OPTIMAL PULSE PERIOD BETWEEN CHARGING AND DEPLETION

Result

Rectangular current pulses plate copper with period T and duty cycle g. A short period spends much of each pulse on charging the double layer. A long period lets the copper concentration at the cathode swing widely. With g and the mean current held fixed, take the sum of the two penalties,

P(T) = t_c/(g T) + B √(D T)/δ.

Its minimum over T > 0 lies at

T_opt = [2 t_c δ/(g B √D)]^(2/3),

and there the ripple penalty is twice the charging penalty.

Two derivations follow. The first works in the time domain and minimises by calculus. The second uses charge balance and Fourier modes, and minimises by an algebraic identity. Each one builds both penalties before it minimises their sum.

1. Conventions and model

Current
- Cathodic current density counts as positive.
- The current is i_p for 0 < t < gT and zero for gT < t < T, then repeats.
- The mean is i_m = g i_p. Since g and i_m are fixed, i_p stays the same when T is varied.

Double layer
- A capacitance C per area lies in parallel with a charge-transfer resistance R_ct (resistance times area).
- The charging time is t_c = R_ct C.
- η is the magnitude of the overpotential across this pair. The current that deposits copper is i_F = η/R_ct.

Diffusion
- x is the distance from the cathode into the solution.
- Copper ions have diffusion coefficient D and cross a stagnant layer of thickness δ. At x = δ the concentration is the bulk value c_b.
- Copper ions move by diffusion alone; the other ions carry the migration current.
- Each copper ion takes two electrons, so the mean copper flux into the cathode is J = i_m/(2F), with F the Faraday constant.
- The mean flux has the limit D c_b/δ, at which the mean surface concentration is zero. Write J = ρ D c_b/δ with 0 < ρ < 1.

Penalties
- Charging penalty: the part of the pulse charge i_p g T that does not deposit copper during the on-time.
- Ripple penalty: the fall Δ of the surface concentration from the start to the end of the on-time, divided by c_b.
- Both are pure numbers and enter P with weight one.

Separation of mean and ripple
The diffusion equation is linear. The concentration is therefore a steady profile, driven by J, plus a periodic ripple, driven by the flux minus J. The steady profile is the straight line from c_b(1 − ρ) at x = 0 to c_b at x = δ. It does not change in time and adds nothing to Δ.

For the ripple the copper flux is taken as rectangular: J/g in the on-time, zero in the off-time. The layer is taken as thick compared with the depth that the ripple reaches, so the ripple is solved in the half-space x > 0.

Short forms for the minimisation:

a = t_c/g,  b = B √D/δ,  P(T) = a/T + b √T.

Here a is a time and b is an inverse square root of time. Both are positive and independent of T.

2. First derivation: time domain and calculus

Step 1. Charging penalty from the transient.
The applied current divides between capacitance and charge transfer:

C dη/dt + η/R_ct = i_p.

Let the double layer be discharged at the start of the pulse, η(0) = 0. Then

i_F(t) = i_p [1 − exp(−t/t_c)].

The charge that misses deposition during the on-time is

∫ from 0 to gT of (i_p − i_F) dt = i_p t_c [1 − exp(−gT/t_c)].

Let the on-time be long compared with t_c and drop the exponential. Division by i_p g T gives

charging penalty = t_c/(g T).

Step 2. Response of the surface to one pulse.
Withdraw a unit amount of copper per area at the surface of the half-space at time t′. No copper crosses the surface afterwards. The instantaneous plane source, doubled by reflection, gives the surface depletion

1/√(πD(t − t′)).

A constant flux q that starts at time s therefore gives the surface depletion

∫ from s to t of q dt′/√(πD(t − t′)) = 2q √((t − s)/(πD)).

A pulse is a step of +q at its start and a step of −q at its end, with q = J/g.

Step 3. Sum over the pulse train.
Let the present pulse start at t = 0 and earlier ones at t = −mT, with m = 1, 2, …, N. Measure depletion in units of (2J/g)√(T/(πD)).

At t = gT, pulse m contributes √(m + g) − √m. The present pulse, m = 0, contributes √g.

At t = 0, pulse m ≥ 1 contributes √m − √(m − g). The present pulse contributes nothing.

The difference between the two times is

√g + Σ from m = 1 to N of [√(m + g) + √(m − g) − 2√m].

For large m the bracket tends to −g²/(4 m^(3/2)), so the sum converges as N → ∞. Call the limit W(g):

W(g) = √g + Σ from m = 1 to ∞ of [√(m + g) + √(m − g) − 2√m].

The train contains the mean flux J as well as the ripple. In the half-space the mean part, switched on at −NT, changes the depletion during the on-time by

2J [√((N + g)T) − √(NT)]/√(πD).

This tends to zero as N → ∞. The limit is thus the swing of the ripple alone:

Δ = (2J/g) √(T/(πD)) W(g).

Step 4. Ripple penalty.
Insert J = ρ D c_b/δ and divide by c_b:

Δ/c_b = B √(D T)/δ,  B = 2ρ W(g)/(g √π).

B is a pure number. It depends on g and ρ, both fixed, and not on T.

Step 5. Minimum by calculus.
Differentiate P = a/T + b√T:

dP/dT = −a/T² + b/(2√T) = [b/(2T²)] [T^(3/2) − 2a/b].

The factor b/(2T²) is positive. The second factor rises with T and vanishes once, at T^(3/2) = 2a/b. So P falls before this point and rises after it, and the point is the global minimum on T > 0. With a and b written out,

T_opt = (2a/b)^(2/3) = [2 t_c δ/(g B √D)]^(2/3).

Step 6. Ratio of the penalties.
Multiply dP/dT = 0 by T:

a/T = b√T/2.

The left side is the charging penalty, the right side is half the ripple penalty. The ripple penalty is twice the charging penalty.

Reading of the factor 2: a small relative increase ε of the period lowers the charging penalty by the fraction ε and raises the ripple penalty by the fraction ε/2. The two changes cancel if the ripple penalty is twice as large.

3. Second derivation: charge balance, Fourier modes and an identity

Step 1. Charging penalty from stored charge.
Charge that enters the cathode during the on-time either deposits copper or stays on the double layer. Let the double layer be empty at the start of the pulse and let η have reached its plateau i_p R_ct at the end. The stored charge is then

C i_p R_ct = i_p t_c.

Its share of the pulse charge i_p g T is t_c/(g T). No transient has to be solved.

The stored charge passes through R_ct during the off-time and deposits copper there. The penalty counts charge moved from the on-time to the off-time, and the mean deposition current stays i_m.

Step 2. Fourier series of the flux.
Write the flux minus its mean as

Σ over n ≠ 0 of J_n exp(iω_n t),  ω_n = 2πn/T.

The rectangle of height J/g and length gT has the coefficients

J_n = (J/g) [1 − exp(−2πi n g)]/(2πi n).

Step 3. Diffusion of one mode.
Let u be the ripple of the concentration. It obeys ∂u/∂t = D ∂²u/∂x², with D ∂u/∂x at x = 0 equal to the flux into the cathode. The decaying solution for mode n is

u_n = −[J_n/√(iω_n D)] exp(−k_n x) exp(iω_n t),  k_n = √(iω_n/D),

with the root of positive real part. Substitution confirms it: D k_n² = iω_n, and D ∂u_n/∂x at x = 0 is J_n exp(iω_n t).

Step 4. Fall during the on-time.
Δ is u(0, t = 0) minus u(0, t = gT):

Δ = Σ over n ≠ 0 of J_n [exp(2πi n g) − 1]/√(iω_n D).

The product in the numerator simplifies:

J_n [exp(2πi n g) − 1] = (J/g) i [1 − cos(2πng)]/(πn).

For n > 0, 1/√i = exp(−iπ/4), and i exp(−iπ/4) = exp(iπ/4) has the real part 1/√2. The term −n is the complex conjugate of the term n, so each pair gives twice the real part, a factor √2. With ω_n = 2πn/T,

Δ = (J/g) √(T/D) π^(−3/2) S(g),

S(g) = Σ from n = 1 to ∞ of [1 − cos(2πng)]/n^(3/2).

The terms are bounded by 2/n^(3/2), so the series converges absolutely. With the zeta function ζ and the polylogarithm Li_s(z) = Σ zⁿ/n^s, n from 1,

S(g) = ζ(3/2) − Re Li_(3/2)(exp(2πi g)).

Step 5. Ripple penalty.
Insert J = ρ D c_b/δ and divide by c_b:

Δ/c_b = B √(D T)/δ,  B = ρ S(g)/(g π^(3/2)).

Both derivations compute the same Δ, so their coefficients agree:

S(g) = 2π W(g).

Step 6. Minimum by an identity.
For positive p and r,

p³ + 2r³ − 3pr² = (p − r)² (p + 2r).

Expansion of the right side proves it. Set

p³ = a/T,  r³ = b√T/2.

Then p³ + 2r³ = P(T), and the period drops out of the product:

p³ r³ r³ = (a/T)(b²T/4) = a b²/4.

So pr² = (a b²/4)^(1/3) is a constant, and

P(T) = 3 (a b²/4)^(1/3) + (p − r)² (p + 2r).

The last term is never negative, since p + 2r > 0. It vanishes if and only if p = r. The minimum is therefore

P_min = 3 (a b²/4)^(1/3),

reached when a/T = b√T/2. This condition gives T^(3/2) = 2a/b, hence

T_opt = [2 t_c δ/(g B √D)]^(2/3).

The condition p = r also says that the charging penalty is half the ripple penalty. Charging takes one third of P_min and ripple takes two thirds.

4. Consequences

Wrong period.
Set T = y T_opt. The charging penalty scales as 1/y and the ripple penalty as √y. With the shares one third and two thirds,

P(y T_opt)/P_min = (1/y + 2√y)/3.

Compare a period too short by a factor y > 1 with one too long by the same factor. With s = √y,

[P(T_opt/y) − P(y T_opt)]/P_min = (s − 1)³ (s + 1)/(3s²) > 0.

The period that is too short costs more.

Duty cycle at fixed mean current.
The product gB equals ρ S(g)/π^(3/2). Insert it into the result:

T_opt = π [2 t_c δ/(ρ S(g) √D)]^(2/3).

At fixed ρ the duty cycle acts through S(g) alone. Since cos(2πn(1 − g)) = cos(2πng), S(1 − g) = S(g). Within the model, duty cycles g and 1 − g have the same optimal period at the same mean current.

5. Numbers for a model acid copper bath

Given: charging time t_c = 50 µs, duty cycle g = 0.2.

Assumed parameters of the model bath: D = 5 × 10⁻¹⁰ m²/s, δ = 50 µm, ρ = 0.3. The results below belong to this model.

Ripple coefficient
- Fourier route: S = 2.6449, so B = 0.7125.
- Time-domain route: W = 0.42095, so 2πW = 2.6449. The sum for W is a long partial sum plus the integral of the leading tail −g²/(4 m^(3/2)).

Optimum
- T_opt = 13.5 ms, a pulse frequency of 74.1 per second.
- On-time g T_opt = 2.70 ms, or 54.0 charging times.
- Charging penalty 0.0185, ripple penalty 0.0370, sum 0.0555.

Penalties at other periods, from P(T):

T/T_opt | T in ms | charging | ripple | sum
1/4 | 3.38 | 0.0741 | 0.0185 | 0.0926
1/2 | 6.75 | 0.0370 | 0.0262 | 0.0632
1 | 13.5 | 0.0185 | 0.0370 | 0.0555
2 | 27.0 | 0.00926 | 0.0524 | 0.0616
4 | 54.0 | 0.00463 | 0.0741 | 0.0787

Check of the premises at T_opt
- Exponential dropped from the charging transient: exp(−gT/t_c) = 3.5 × 10⁻²⁴.
- Overpotential left at the end of the off-time, as a fraction of the plateau: exp(−(1 − g)T/t_c) = 1.5 × 10⁻⁹⁴.
- The real part of k_1 is √(π/(DT)). The slowest mode has therefore decayed at x = δ by the factor exp(−δ√(π/(DT))) = 1.5 × 10⁻¹⁵. Higher modes decay faster, because the real part of k_n grows as √n.

All three numbers are below one millionth.

The penalty is plotted against the period T for charging, for ripple and for their sum P(T), with t_c = 50 µs, g = 0.2, D = 5 × 10⁻¹⁰ m²/s, δ = 50 µm and ρ = 0.3 held fixed. The sum is lowest at T_opt = 13.5 ms, where the ripple curve lies twice as high as the charging curve. It rises steeply towards short periods and slowly towards long ones.

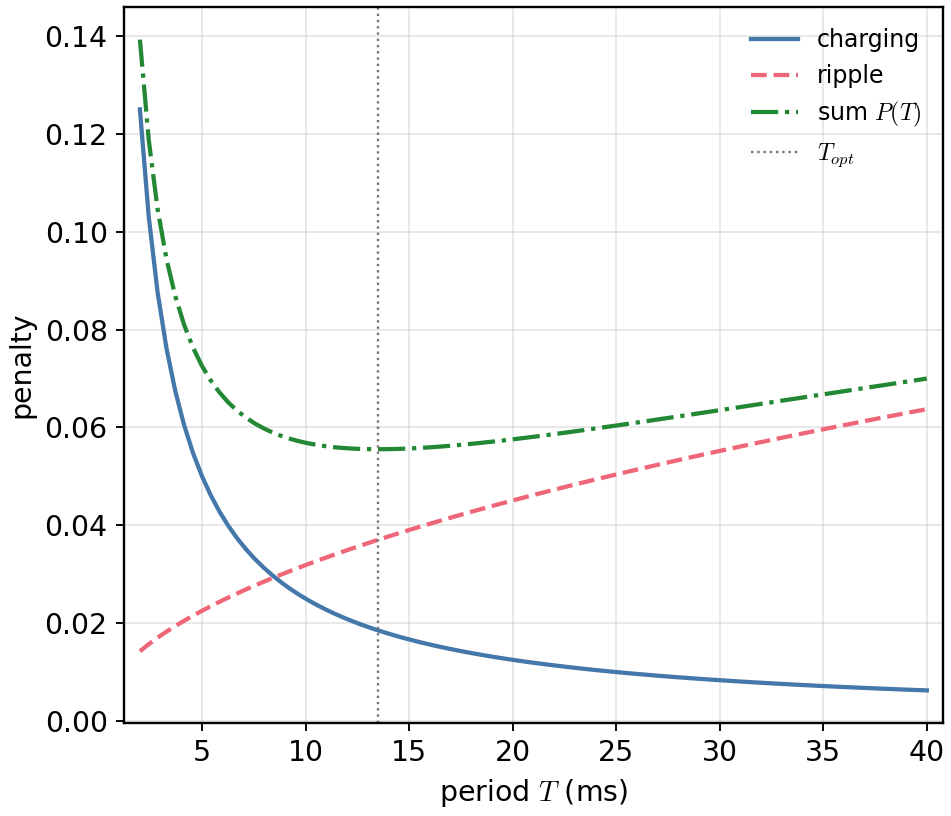

6. What each route assumes

Shared by both
- g, i_m, t_c, D, δ and c_b do not change with T.
- The two penalties are added with weight one. A weight w on the ripple replaces B by wB in T_opt; the weighted ripple penalty is then twice the charging penalty.
- The double layer is discharged when a pulse begins, and the on-time is long compared with t_c.
- The copper flux that drives the ripple is rectangular; its rounding by the charging transient is left out.
- Copper ions diffuse with constant D, without convection inside the layer and without migration.
- The ripple does not reach the outer edge of the layer: √(DT) is small compared with δ.
- The surface concentration stays positive, so that the imposed current can deposit copper throughout the on-time.

First derivation
- The double layer follows a linear circuit with constant R_ct and C. This fixes the exponential transient, whose integral gives t_c.
- The surface responds linearly, so that steps of flux can be superposed.
- The train has run for many periods. The swing is the limit of a sum over past pulses.
- P is differentiable in T. The sign of its derivative on both sides of the root makes the minimum global.

Second derivation
- The charge balance needs the stored charge at the end of the pulse, i_p t_c, and not the shape of the transient. It also holds for a nonlinear double layer if t_c is defined as the stored plateau charge divided by i_p, because i_p is fixed.
- The ripple is periodic from the outset. No start of the train enters.
- The diffusion equation is linear, so that modes can be solved one by one and added.
- a and b are positive. The identity then gives the global minimum, its value and the ratio of the penalties without a derivative.